**Student:** The reduction criterion compares formation free energies of bulk phases. A film bonded to a wafer can be strained, so why should a bulk comparison apply to Al₂O₃ on Si at 1100 K?

**Lecturer:** Let us find where the absence of strain enters. Write the reduction of an oxide of the metal M per oxygen atom:

$$\frac1x\,\mathrm{MO}_x+\frac12\,\mathrm{Si}\;\longrightarrow\;\frac1x\,\mathrm{M}+\frac12\,\mathrm{SiO_2}.$$

Take four pure phases at fixed temperature, omit the work of the ambient pressure, and hold the interface free energies constant as the reaction advances. Let $g_f$ be the formation free energy per formula unit of a stress-free bulk phase, zero for the elements in their stable states. The reaction free energy is

$$\Delta g_0=\frac12\,g_f(\mathrm{SiO_2})-\frac1x\,g_f(\mathrm{MO}_x).$$

The oxide resists this reduction when the margin $\Delta g_0$ is positive, that is, when $g_f(\mathrm{MO}_x)/x<g_f(\mathrm{SiO_2})/2$. For alumina $x=3/2$, and the left side is $g_f(\mathrm{Al_2O_3})/3$. The assumption entered when I gave the consumed oxide the free energy of a stress-free crystal.

**Student:** Then drop it. How much free energy does the strained oxide hold?

**Lecturer:** Model the film as a corundum crystal with its $c$ axis along the surface normal $z$. A rigid wafer imposes $\varepsilon_{xx}=\varepsilon_{yy}=e$ and $\varepsilon_{xy}=0$, measured from the stress-free state at the same temperature, with tension positive. The top surface is unloaded, and the silicon and the products are taken to be stress-free. In linear isothermal elasticity, with stiffnesses $C_{ij}$ and $e_z=\varepsilon_{zz}$, the elastic free energy per unit stress-free volume is

$$w=(C_{11}+C_{12})\,e^2+2C_{13}\,e\,e_z+\frac12C_{33}\,e_z^2 .$$

**Student:** Corundum is trigonal. You have lost $C_{14}$.

**Lecturer:** It multiplies $(\varepsilon_{xx}-\varepsilon_{yy})\,\varepsilon_{yz}$ and $\varepsilon_{xy}\,\varepsilon_{xz}$. Both products vanish for the imposed strain, so the energy is lowest with no shear. The unloaded surface requires $\partial w/\partial e_z=0$, which gives $e_z=-2C_{13}e/C_{33}$. Substituting,

$$w=Ye^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}},$$

and the in-plane stress is $\sigma=Ye$.

Let $v$ be the stress-free volume per oxygen atom. A film with $N$ oxygen atoms stores $NvYe^2$. Suppose it thins uniformly while the remainder keeps its strain. Each oxygen atom transferred then releases $vYe^2$, so

$$\boxed{\;\Delta g=\Delta g_0-vYe^2\;}$$

and the criterion becomes

$$\frac1x\,g_f(\mathrm{MO}_x)+vYe^2<\frac12\,g_f(\mathrm{SiO_2}).$$

**Student:** I expected a term linear in the stress. A pressure $p$ raises the chemical potential by $pv$, and the mean pressure in this film is $-2\sigma/3$.

**Lecturer:** The term $pv$ is work done against a load when a boundary moves to make room for material. Here the area is fixed, so the in-plane stress does no work as the film thins, and the face that moves carries no load. What remains is the stored energy, which is quadratic in $e$. An elastically stable crystal has $Y>0$, so tension and compression both lower the margin.

**Student:** By how much? With a large stiffness, a quadratic term could still matter.

**Lecturer:** Take the compiled lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009). The hexagonal cell of the corundum structure contains 18 oxygen atoms, so $v=\sqrt3\,a^2c/36$, which is 14.2 Å³. The compiled stiffnesses are $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa, $C_{33}$ = 500.9 GPa (Oses 2018). I assume that all these values hold at 1100 K and serve as isothermal constants, so the results belong to this model film. They give $Y$ = 606 GPa and $vY$ = 53.6 eV.

For an assumed tensile strain of 1 %, the stress is 6.06 GPa and the margin falls by **5.36 meV per oxygen atom**. That is 0.057 times $k_BT$, which is 94.8 meV. Your pressure term would have had a magnitude of 357 meV, too large by the factor $2/(3|e|)$, or 67.

**Student:** You chose that strain freely. What if it comes from heating?

**Lecturer:** Assume that the film is stress-free at 300 K and that its linear expansion coefficient exceeds the wafer's by an assumed constant $\Delta\alpha$ = 4 ppm/K. Heating by $\Delta T$ gives $e=-\Delta\alpha\,\Delta T$ to first order. At 1100 K this is a compression of 0.32 %, and the margin falls by 0.55 meV.

**Student:** Can either correction reverse the verdict?

**Lecturer:** A reversal requires $0<\Delta g_0<vYe^2$. Assume a model margin of $\Delta g_0$ = 0.9 eV per oxygen atom at 1100 K. The imposed tension removes 0.60 % of it and the thermal compression 0.061 %, so the model oxide resists reduction in both cases. The quadratic law uses up the whole margin at $|e|=\sqrt{\Delta g_0/(vY)}$, which is 13 %.

The stored energy $vYe^2$ lies more than two decades below the assumed margin at both of our strains, as you see in the plot against $|e|$ with $vY$ held at 53.6 eV. It reaches the margin only where we extrapolate linear elasticity far beyond them. Your pressure term, drawn for comparison, has slope 1 instead of 2 on these logarithmic axes and would overstate the correction over the whole range shown.

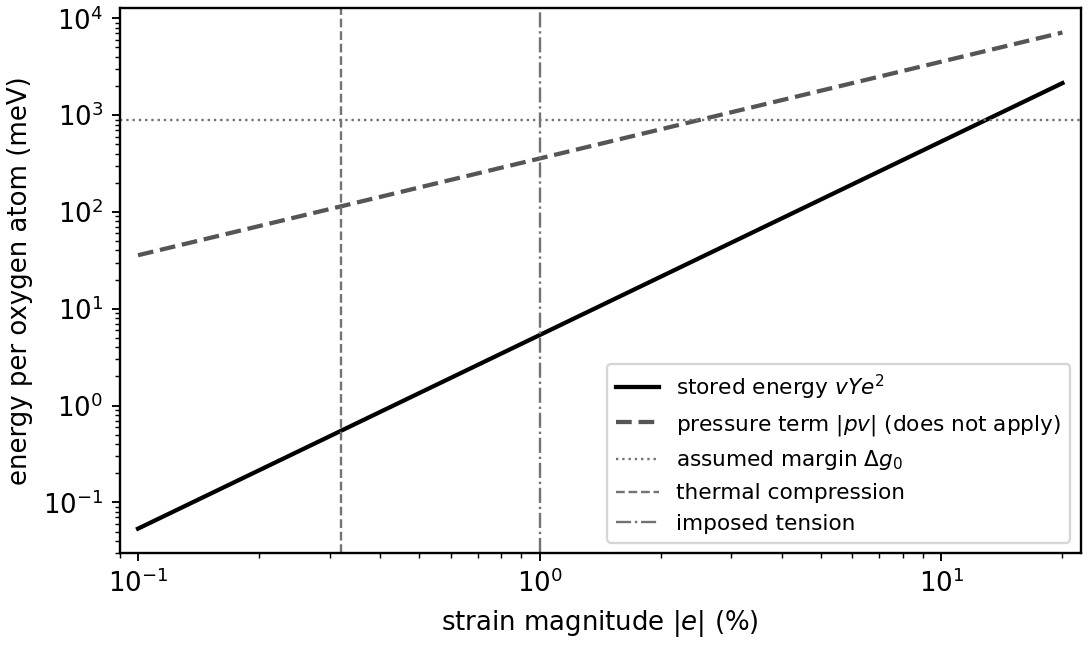

**Student:** Then a positive corrected margin proves that the contact is stable?

**Lecturer:** It excludes this one reaction. Suppose the metal forms a silicide $\mathrm{MSi}_y$ with $g_f(\mathrm{MSi}_y)<0$. Reduction to that silicide and SiO₂ has the free energy $\Delta g+g_f(\mathrm{MSi}_y)/x$ per oxygen atom, which is negative whenever $-g_f(\mathrm{MSi}_y)>x\,\Delta g$. A positive margin is therefore not sufficient. Under our premises $\Delta g\le\Delta g_0$, so an oxide that fails the bulk criterion also fails when strained, and the bulk criterion remains necessary.